\section*{Residual film tension and the failure probability of SiCOH below a copper pillar}

\textbf{Student.} I have a formula for the probability that a crack in the SiCOH below a copper pillar starts to grow:
\begin{equation}
P_0=\Phi\!\left(-\frac{\ln(R_{\mathrm{med}}/G_{\mathrm{med}})}{\sqrt{s_R^2+4s_q^2}}\right).
\label{eq:base}
\end{equation}
Here $R$ is the toughness, $q$ the package load, $G=cq^2$ the energy release rate and $\Phi$ the standard normal distribution function. Which assumption should I question?

\textbf{Lecturer.} Question $G=cq^2$. It says that a crack has no driving force at zero package load, and residual tension in the film breaks that premise. Let us state the others first. The toughness $R$ and the load $q$ are independent and lognormal, $s_R$ and $s_q$ are the standard deviations of their natural logarithms, and the subscript ``med'' marks a median. The constant $c$ is fixed and positive, and failure means $G\ge R$.

\textbf{Student.} What is $c$ for a crack under a pillar?

\textbf{Lecturer.} Take a model crack of length $2a$ in plane strain, in a homogeneous, isotropic, linear elastic SiCOH. Treat the body as infinite and the stress around the crack site as uniform. The load $q$ is the tensile stress that the package puts across the crack plane. Then $K_I=q\sqrt{\pi a}$ and $G=K_I^2/E'$, where $E'$ is the plane-strain modulus, so
\begin{equation}
c=\frac{\pi a}{E'},\qquad G_{\mathrm{med}}=c\,q_{\mathrm{med}}^2 .
\label{eq:c}
\end{equation}

\subsection*{Where the assumption enters}

\textbf{Student.} Show me the line that uses it.

\textbf{Lecturer.} Write $\ln R=\ln R_{\mathrm{med}}+s_RU$ and $\ln q=\ln q_{\mathrm{med}}+s_qZ$, with $U$ and $Z$ independent standard normal variables. With $m=\ln(R_{\mathrm{med}}/G_{\mathrm{med}})$,
\begin{equation}
\ln R-\ln G=m+s_RU-2s_qZ .
\label{eq:linear}
\end{equation}
This is normal with mean $m$ and variance $s^2=s_R^2+4s_q^2$. The probability that it is negative or zero is $\Phi(-\beta)$ with $\beta=m/s$, which is (\ref{eq:base}). The assumption entered through $\ln G=\ln c+2\ln q$: a pure power of $q$ has a logarithm that is linear in $Z$.

\textbf{Student.} Suppose the film has a residual tension $q_0$ across the same crack plane. Energies add, so why not write $G=c(q^2+q_0^2)$?

\textbf{Lecturer.} Because in linear elasticity the stresses add, and with them the stress intensity factors. Both stresses open the same crack in mode I, so $K_I=(q+q_0)\sqrt{\pi a}$ and
\begin{equation}
G=c\,(q+q_0)^2=cq^2+2c\,q\,q_0+c\,q_0^2 .
\label{eq:offset}
\end{equation}
Your version lacks the cross term, which is the part linear in $q_0$. It would therefore give no first-order correction. I take $q_0\ge 0$ as the same fixed number for all crack sites.

\textbf{Student.} Then I call $q+q_0$ the load and keep the old formula.

\textbf{Lecturer.} That needs $q+q_0$ to be lognormal. But $q+q_0$ never falls below $q_0$, while a lognormal variable has a positive probability in every interval above zero. With $q$ lognormal and $q_0>0$, the sum is not lognormal. If the total stress were the lognormal quantity, the old formula would hold with the median and log standard deviation of that total. Our premise is that the package part is lognormal.

\subsection*{The first correction}

\textbf{Student.} So what replaces it?

\textbf{Lecturer.} Set $\varepsilon=q_0/q_{\mathrm{med}}$. Failure now means
\begin{equation}
s_RU\le 2\ln\!\left(e^{s_qZ}+\varepsilon\right)-m .
\end{equation}
Fix $Z=z$, use the distribution of $U$, and average over $z$ with the normal density $\varphi(z)=e^{-z^2/2}/\sqrt{2\pi}$:
\begin{equation}
P(\varepsilon)=\int_{-\infty}^{\infty}\varphi(z)\,
\Phi\!\left(\frac{2\ln(e^{s_qz}+\varepsilon)-m}{s_R}\right)dz .
\label{eq:full}
\end{equation}
This holds for any $\varepsilon\ge0$ under the stated premises. For the first correction, differentiate under the integral. That is allowed because for $\varepsilon\ge0$ the derivative of the integrand is at most a constant times $\varphi(z)e^{-s_qz}$, which is integrable. At $\varepsilon=0$,
\begin{equation}
P'(0)=\frac{2}{s_R}\int_{-\infty}^{\infty}e^{-s_qz}\,\varphi(z)\,
\varphi\!\left(\frac{2s_qz-m}{s_R}\right)dz .
\label{eq:slopeint}
\end{equation}

\textbf{Student.} Two Gaussians in $z$. Complete the square?

\textbf{Lecturer.} Yes. Collecting the powers of $z$ in the exponent gives
\begin{equation}
\varphi(z)\,\varphi\!\left(\frac{2s_qz-m}{s_R}\right)
=\varphi(\beta)\,\varphi\!\left(\frac{z-\mu}{\tau}\right),
\qquad \mu=\frac{2s_qm}{s^2},\quad \tau=\frac{s_R}{s}.
\label{eq:square}
\end{equation}
The remaining integral is
\begin{equation}
\int_{-\infty}^{\infty}e^{-s_qz}\varphi\!\left(\frac{z-\mu}{\tau}\right)dz
=\tau\,e^{-s_q\mu+s_q^2\tau^2/2}.
\end{equation}
Since $\tau/s_R=1/s$, the result is
\begin{equation}
P(\varepsilon)=\Phi(-\beta)+\frac{2A\,\varphi(\beta)}{s}\,\varepsilon+O(\varepsilon^2),
\qquad
A=\exp\!\left(-\frac{2s_q^2m}{s^2}+\frac{s_q^2s_R^2}{2s^2}\right).
\label{eq:first}
\end{equation}

\textbf{Student.} I can get there faster. The median of $G$ becomes $c(q_{\mathrm{med}}+q_0)^2$, so I replace $m$ by $m-2\ln(1+\varepsilon)$ in the old formula. The slope is $2\varphi(\beta)/s$. Where does your $A$ come from?

\textbf{Lecturer.} Your median is right, but your shift gives every crack the relative increase that belongs to the median load. At load $q$, the first-order change of $\ln G$ is $2q_0/q$, which is smaller for a larger load. What counts is the set of cracks on the boundary $R=G$, because a small $q_0$ tips those over. By (\ref{eq:square}), $Z$ on that boundary is normal with mean $\mu$ and standard deviation $\tau$. So $A$ is the mean of $q_{\mathrm{med}}/q$ over the boundary cracks.

\textbf{Student.} And that mean is below one?

\textbf{Lecturer.} When $m>s_R^2/4$, as the exponent in (\ref{eq:first}) shows. Your shortcut then overstates the first correction by the factor $1/A$.

\subsection*{How large it is below the pillar}

\textbf{Student.} Numbers, please. A few megapascals of film tension cannot matter next to the package load.

\textbf{Lecturer.} Let us test that on a model SiCOH film with assumed parameters throughout: half-length $a=$ 200 nm, modulus $E'=$ 8 GPa, median toughness 4 J/m$^2$, median package stress 150 MPa, $s_R=$ 0.2 and $s_q=$ 0.15. Equation (\ref{eq:c}) gives $G_{\mathrm{med}}=$ 1.77 J/m$^2$. Then $m=$ 0.817, $s=$ 0.361 and $\beta=$ 2.27, and the old formula gives $P_0=$ 1.17 \%.

\textbf{Student.} And the film tension?

\textbf{Lecturer.} Assume $q_0=$ 10 MPa, so $\varepsilon=$ 0.0667. The boundary cracks have a median load of 199 MPa, and $A=$ 0.756. The first correction in (\ref{eq:first}) is 0.857 percentage points, or 0.730 times $P_0$ itself.

\textbf{Student.} The stress ratio is 6.67 \%, and the probability changes by that much more? Something amplifies it.

\textbf{Lecturer.} The tail does. For $\beta>0$,
\begin{equation}
\Phi(-\beta)=\int_\beta^\infty\varphi(t)\,dt
<\int_\beta^\infty\frac{t}{\beta}\,\varphi(t)\,dt=\frac{\varphi(\beta)}{\beta}.
\end{equation}
Divide the first correction by $P_0=\Phi(-\beta)$ and use this bound:
\begin{equation}
\frac{P'(0)\,\varepsilon}{P_0}>\frac{2A\,m}{s^2}\,\varepsilon .
\label{eq:amp}
\end{equation}
In the model the factor in front of $\varepsilon$ on the right is 9.51. The small variance $s^2$ in the denominator turns a modest stress ratio into a large relative change of probability.

\textbf{Student.} If the correction is comparable with $P_0$, why should I trust the first order?

\textbf{Lecturer.} Check it against the full integral (\ref{eq:full}). You can also put the same correction inside the argument:
\begin{equation}
P_{\mathrm{arg}}=\Phi\!\left(-\beta+\frac{2A\varepsilon}{s}\right).
\label{eq:arg}
\end{equation}
Its value and slope at $\varepsilon=0$ are those of (\ref{eq:first}), so the two forms agree to first order. They differ at second order. Here are the failure probabilities for three assumed film tensions:

\begin{center}
\begin{tabular}{cccc}
\hline
$q_0$ (MPa) & first order (\ref{eq:first}) (\%) & argument form (\ref{eq:arg}) (\%) & full integral (\ref{eq:full}) (\%)\\
\hline
5 & 1.60 & 1.68 & 1.68\\
10 & 2.03 & 2.35 & 2.37\\
20 & 2.89 & 4.40 & 4.52\\
\hline
\end{tabular}
\end{center}

\textbf{Student.} The linear form is too low in each row.

\textbf{Lecturer.} And the argument form is closer to the full integral in each row. The reason it lies above the linear form is the curvature of $\Phi$: since $\Phi''(x)=-x\varphi(x)$, the function is convex for $x<0$ and lies above its tangent there. In all three rows the argument in (\ref{eq:arg}) is still negative.

The check of the first-order correction against the full integral is drawn here as failure probability against $q_0$, with $q_{\mathrm{med}}=$ 150 MPa, $m=$ 0.817, $s_R=$ 0.2 and $s_q=$ 0.15 held fixed. All three forms leave $P_0$ with the same slope. As the tension grows, the straight line falls well below the full integral, while the argument form stays close to it.

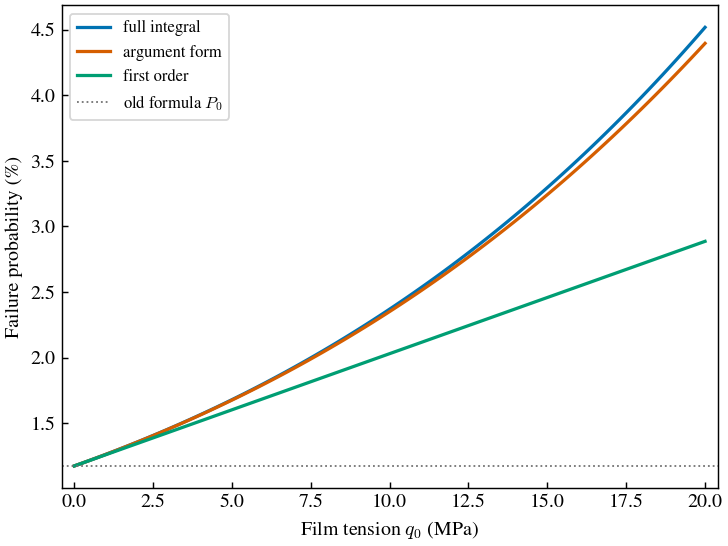

\textbf{Student.} So at 10 MPa, what do I lose by ignoring the film tension?

\textbf{Lecturer.} The full integral gives 2.02 times the old probability. The added probability is 1.20 percentage points, of which the linear term supplies 0.857.

\textbf{Student.} Then give me a limit. How much film tension may I drop if I accept an increase of one tenth of $P_0$?

\textbf{Lecturer.} Set the linear term in (\ref{eq:first}) equal to $P_0/10$ and solve for the tension:
\begin{equation}
q_0=\frac{s\,\Phi(-\beta)}{20\,A\,\varphi(\beta)}\,q_{\mathrm{med}} .
\end{equation}
For the model this is 1.37 MPa. At that tension the full integral gives an increase of 10.5 \% of $P_0$, so the linear estimate serves for setting this limit.

\textbf{Student.} So my few megapascals do matter, because they act on cracks that are already close to the boundary.

\textbf{Lecturer.} Yes, and the correction has three factors. The density of cracks at the boundary, measured in $\ln(R/G)$, is $\varphi(\beta)/s$. The relative film tension enters as $2\varepsilon$, with the 2 from the square in $G$. The factor $A$ accounts for the higher loads of the boundary cracks.